## Appendix. Critical depth for gas blockage of a hole with a hydrogen-evolving floor

### Problem

A circular hole in silicon nitride has a titanium floor, which dilute HF dissolves with release of hydrogen. The hole is full of acid, and its mouth opens into a stirred, degassed bath free of hydrogen. A hydrogen bubble that spans the hole would cut the floor off from the bath. The task is to find the depth beyond which such a bubble can persist.

**Conditions.** The temperature is $T$ = 300 K and the bath pressure is $P_0$ = 100 kPa. The hole has depth $H$ = 10 µm and diameter $d$ = 100 nm. A second hole has the same depth and diameter 2 µm.

**Model parameters.** The floor and the acid are a model of the titanium–HF system, and all the values in this table are assumed.

| Quantity | Symbol | Assumed value |
|---|---|---|
| Speed at which the wet floor recedes | $v$ | 10 nm/s |
| Molar volume of the floor metal | $V_m$ | 11 cm³/mol |
| Diffusion coefficient of dissolved H₂ | $D$ | 5 × 10⁻⁹ m²/s |
| Henry solubility of H₂ | $K$ | 8 × 10⁻⁶ mol/(m³ Pa) |
| Surface tension of the acid | $\gamma$ | 0.07 N/m |
| Contact angle on the wall, measured in the liquid | $\theta$ | 30° |

The assumed floor reaction is

$$\mathrm{Ti + 3\,HF \rightarrow TiF_3 + \tfrac{3}{2}\,H_2}.$$

**Questions.**

(a) What hydrogen flux $J$ leaves the wet floor?

(b) What is the critical depth $H_c$ for the narrow hole, and can a spanning bubble persist in it? What floor speed would bring the critical depth down to the actual depth?

(c) A spanning bubble of length 2 µm has formed in the narrow hole. How long can it take to shrink to 0.2 µm?

(d) At what diameter does a hole of the given depth reach the critical condition?

(e) Where does a bubble come to rest in the wide hole, if the floor flux stays at $J$?

### Premises and conventions

The Henry solubility is defined by $c = Kp$, where $c$ is the dissolved amount per volume and $p$ the hydrogen pressure in equilibrium with it. The bubble holds hydrogen alone, as an ideal gas; the vapour pressure of the acid is set to zero. Hydrostatic pressure is neglected.

The nitride wall neither emits nor absorbs hydrogen. All hydrogen released at the floor enters the liquid. Diffusion is one-dimensional along the hole, and the concentration at the mouth is zero, which means that the transport resistance outside the mouth is neglected. Storage of hydrogen in the liquid is neglected too, so that each liquid section passes on the flux that it receives. The depth is held fixed while a bubble evolves.

A spanning bubble divides the hole into three sections. Next to the floor lies a pocket of acid, then comes the gas, and an outer liquid column reaches to the mouth. Their volumes divided by the cross-section $\pi d^2/4$ define the lengths $s$, $b$ and $L$, so that

$$s+b+L=H .$$

For diffusion, the outer column is treated as a flat-ended column of length $L$. The case $s=0$ describes a floor with no acid on it.

Once the bubble has sealed the pocket, its acid can run down. The floor flux under a bubble is therefore written as $j$, with $0\le j\le J$, where $J$ is the flux of the open, wet hole.

### Solution

#### (a) Hydrogen flux

In unit time, a unit area of floor loses the metal volume $v$, which contains the amount $v/V_m$. Each mole of metal releases 3/2 moles of hydrogen, hence

$$J=\frac{3v}{2V_m}.$$

With the data,

$J$ = 3 × (10 nm/s) / (2 × 11 cm³/mol) = 0.00136 mol/(m² s).

#### (b) Critical depth

**Pressure in the bubble.** Let the outer meniscus advance by $dx$ towards the mouth. The gas then covers an additional wall area $\pi d\,dx$ that was wet before. The energy per area of this exchange is $\gamma_{SV}-\gamma_{SL}$, the difference between the wall's interfacial energies against gas and against liquid. By Young's law it equals $\gamma\cos\theta$. The meniscus keeps its shape, so its own area does not change. The pressure difference does the work $(P-P_0)(\pi d^2/4)\,dx$, and at mechanical equilibrium

$$(P-P_0)\,\frac{\pi d^2}{4}\,dx=\gamma\cos\theta\;\pi d\,dx ,$$

$$P=P_0+\frac{4\gamma\cos\theta}{d}.$$

For a contact angle below a right angle the second term is positive: the gas in a wetted hole is at a higher pressure than the bath. For the narrow hole this term is

4 × (0.07 N/m) × cos 30° / (100 nm) = 2.42 MPa,

and the bubble pressure is $P$ = 2.52 MPa.

**Loss through the outer column.** At the outer meniscus the liquid is in equilibrium with the gas, so its concentration there is $KP$. At the mouth it is zero. Steady diffusion without sources gives a linear profile between these two values, and the flux out of the bubble is

$$j_{\rm out}=\frac{DKP}{L}.$$

**Gas balance.** The pocket passes the flux $j$ into the bubble. With $n$ the amount of gas per cross-section,

$$\frac{dn}{dt}=j-\frac{DKP}{L}.$$

The bubble and the pocket take up part of the depth, so $L<H$. Together with $j\le J$ this yields

$$\frac{dn}{dt}<J-\frac{DKP}{H}.$$

If the right-hand side is zero or negative, the bubble loses gas for every position and length that it may have. Persistence therefore requires $H>H_c$, with

$$\boxed{H_c=\frac{DK}{J}\left(P_0+\frac{4\gamma\cos\theta}{d}\right)}$$

The units combine as (m²/s) × (mol m⁻³ Pa⁻¹) × Pa / (mol m⁻² s⁻¹) = m.

**The same condition in the open hole.** Without a bubble, the flux $J$ crosses the whole depth. With $z$ measured from the floor, the conditions $-D\,dc/dz=J$ and $c(H)=0$ give

$$c(z)=\frac{J(H-z)}{D},\qquad c(0)=\frac{JH}{D}.$$

The liquid at the floor would be in equilibrium with hydrogen at the pressure

$$p_s=\frac{c(0)}{K}=\frac{JH}{DK}.$$

The condition $H>H_c$ is identical to $p_s>P$: the dissolved hydrogen at the floor has to correspond to more than the pressure of the spanning bubble.

**Numbers for the narrow hole.** The critical depth is

$H_c$ = (5 × 10⁻⁹ m²/s) × (8 × 10⁻⁶ mol/(m³ Pa)) × (2.52 × 10⁶ Pa) / (0.00136 mol/(m² s)) = 74.1 µm.

The actual depth of 10 µm is smaller, so a spanning bubble cannot persist in the model hole. The pressures say the same: $p_s$ = 341 kPa is below $P$ = 2520 kPa.

Since $J$ is proportional to $v$, the critical depth is proportional to $1/v$. It equals the actual depth at the floor speed

$$v_c=v\,\frac{H_c}{H},$$

which is (10 nm/s) × (74.1 µm) / (10 µm) = 74.1 nm/s. Persistence in the narrow hole needs a floor speed above this value, with the other parameters unchanged.

#### (c) Time for the bubble to shrink

The pressure $P$ depends on the diameter and not on the bubble length. The ideal-gas law therefore gives $n=Pb/(RT)$ at constant $P$, and the gas balance becomes

$$\frac{db}{dt}=\frac{RT}{P}\left(j-\frac{DKP}{L}\right).$$

An upper bound on the time follows from the slowest possible shrinkage. This has the largest inflow, $j=J$, and the longest outer column, $L=H-b$, which belongs to a pocket of vanishing thickness. With $DKP=JH_c$,

$$-\frac{db}{dt}\ge\frac{RTJ}{P}\left(\frac{H_c}{H-b}-1\right)=\frac{RTJ}{P}\,\frac{H_c-H+b}{H-b}.$$

The right-hand side is positive because $H<H_c$. Separation of the variables between the initial length $b_0$ and the final length $b_1$ gives

$$t\le\frac{P}{RTJ}\int_{b_1}^{b_0}\frac{H-b}{H_c-H+b}\,db .$$

The integrand equals $H_c/(H_c-H+b)-1$, so that

$$t\le t_{\max}=\frac{P}{RTJ}\left[H_c\ln\frac{H_c-H+b_0}{H_c-H+b_1}-(b_0-b_1)\right].$$

The prefactor is the inverse of a speed, $RTJ/P$ = 1.35 µm/s, and the bracket is a length of 0.246 µm. Their combination is

$t_{\max}$ = (0.246 µm) / (1.35 µm/s) = 0.183 s.

At the speed $v$ the floor would recede by 1.83 nm in this time, compared with a depth of 10 µm.

**Dry floor.** If the gas touches the whole floor, then $j=0$ and $s=0$. The pressure cancels from the balance:

$$-\frac{db}{dt}=\frac{RTDK}{H-b},$$

$$t_{\rm dry}=\frac{1}{RTDK}\int_{b_1}^{b_0}(H-b)\,db=\frac{b_0-b_1}{RTDK}\left(H-\frac{b_0+b_1}{2}\right).$$

A higher pressure drives a larger flux out of the bubble, but the bubble also holds more gas per length in the same proportion. The time is therefore independent of the hole diameter. With $RTDK$ = 99.8 µm²/s, it is $t_{\rm dry}$ = 0.161 s, which is shorter than $t_{\max}$.

**Effect of the moving liquid.** While the bubble shrinks, the outer column moves inwards at the speed $w=-db/dt$. The flux carried by this motion is at most $wKP$, and the diffusive flux is $DKP/L$. Their ratio is $wL/D$. The gas balance with $j\ge0$ gives $w\le RTDK/L$, and therefore

$$\frac{wL}{D}\le KRT .$$

For the model parameters $KRT$ = 0.0200, a pure number. This bounds the carried flux relative to the diffusive flux that the solution retains.

#### (d) Critical diameter at the given depth

Setting $H=H_c$ and solving for the diameter gives

$$d_c=\frac{4\gamma\cos\theta}{p_s-P_0},\qquad p_s=\frac{JH}{DK}.$$

The expression requires $p_s>P_0$, which holds here, since $p_s$ = 341 kPa and $P_0$ = 100 kPa. Then

$d_c$ = 4 × (0.07 N/m) × cos 30° / (2.41 × 10⁵ Pa) = 1.01 µm.

Because $H_c$ falls as the diameter grows, a hole of this depth satisfies $H>H_c$ for $d>d_c$ and violates it for $d<d_c$.

The capillary term is positive at every finite diameter, so $H_c$ stays above the value

$$H_0=\frac{DKP_0}{J},$$

which is 2.93 µm here. In a wetted hole shallower than $H_0$ a spanning bubble cannot persist at any diameter.

Setting $H=H_c$ to find the critical diameter corresponds to the crossing of two lines in the plot, which shows $H_c$ against $d$ for a bath pressure of 100 kPa, a floor speed of 10 nm/s and the other model parameters as in the table. The curve meets the actual depth of 10 µm at $d_c$ = 1.01 µm; to the left of this point the hole is shallower than $H_c$, to the right it is deeper. Towards large diameters the curve flattens and approaches $H_0$ from above.

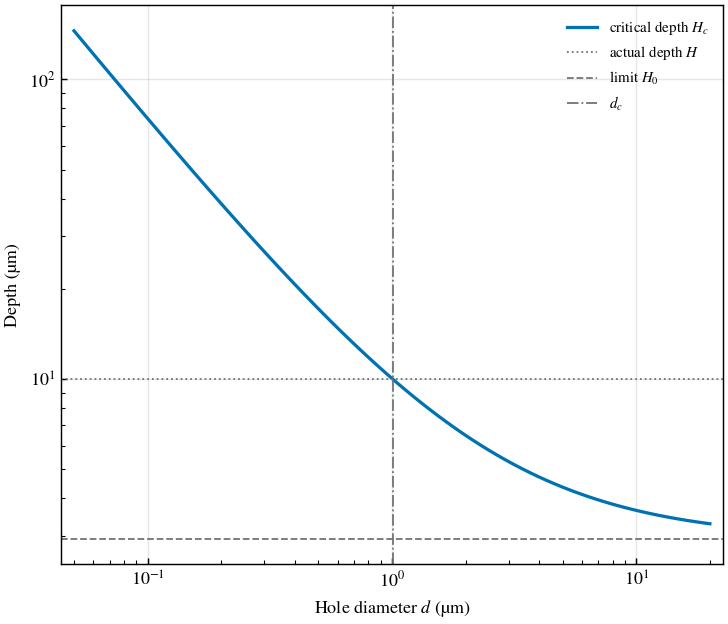

#### (e) Resting position in the wide hole

For the diameter of 2 µm the bubble pressure is 221 kPa, and the critical depth is 6.49 µm. The actual depth is larger, so the necessary condition is met.

If the pocket keeps enough acid to sustain $j=J$, the gas balance vanishes when $DKP/L=J$. This means

$$L=H_c,\qquad s+b=H-H_c .$$

The outer column has the length 6.49 µm, and the pocket and the gas together occupy 3.51 µm. This length has to accommodate the two curved ends of the bubble. Each end is a spherical cap no higher than $d/2$, so the shortest spanning bubble, with its two caps base to base and its lower tip at the floor, needs $s+b\le d$. The available length exceeds $d$ = 2 µm, and the bubble fits.

The sign of the balance shows whether this position is stable. At fixed $s$ and with $j=J$,

$$\frac{db}{dt}=\frac{RTJ}{P}\left(1-\frac{H_c}{H-s-b}\right).$$

A bubble that is too long has a short outer column, loses more gas than it receives and shrinks. A bubble that is too short grows. For a small deviation $\delta b$ from the resting length, differentiation at $L=H_c$ gives

$$\frac{d\,\delta b}{dt}=-\frac{RTJ}{PH_c}\,\delta b=-\frac{\delta b}{\tau},\qquad \tau=\frac{PH_c}{RTJ}=\frac{H_c^2}{RTDK}.$$

The last form uses $J=DKP/H_c$. For the wide hole,

$\tau$ = (6.49 µm)² / (99.8 µm²/s) = 0.422 s.

The resting position lasts as long as the floor flux remains $J$. If the flux drops to $j<J$, the balance requires the longer column $L=DKP/j$, and the bubble shrinks towards the floor. Once $j\le DKP/H$, no bubble length satisfies the balance, and the bubble loses gas until it no longer spans the hole.

### Results

For the common depth of 10 µm and the assumed parameters, the three diameters compare as follows.

| Diameter (µm) | Bubble pressure (kPa) | Critical depth (µm) | Spanning bubble |
|---|---|---|---|
| 0.100 | 2520 | 74.1 | cannot persist |
| 1.01 | 341 | 10 | critical condition |
| 2 | 221 | 6.49 | persists while $j=J$ |

- (a) $J$ = 0.00136 mol/(m² s).
- (b) $H_c$ = 74.1 µm for the narrow hole, so a spanning bubble cannot persist; the critical floor speed is 74.1 nm/s.
- (c) The bubble shrinks to the stated length within 0.183 s.
- (d) $d_c$ = 1.01 µm.
- (e) The bubble rests below an outer column of 6.49 µm, and small deviations decay with $\tau$ = 0.422 s.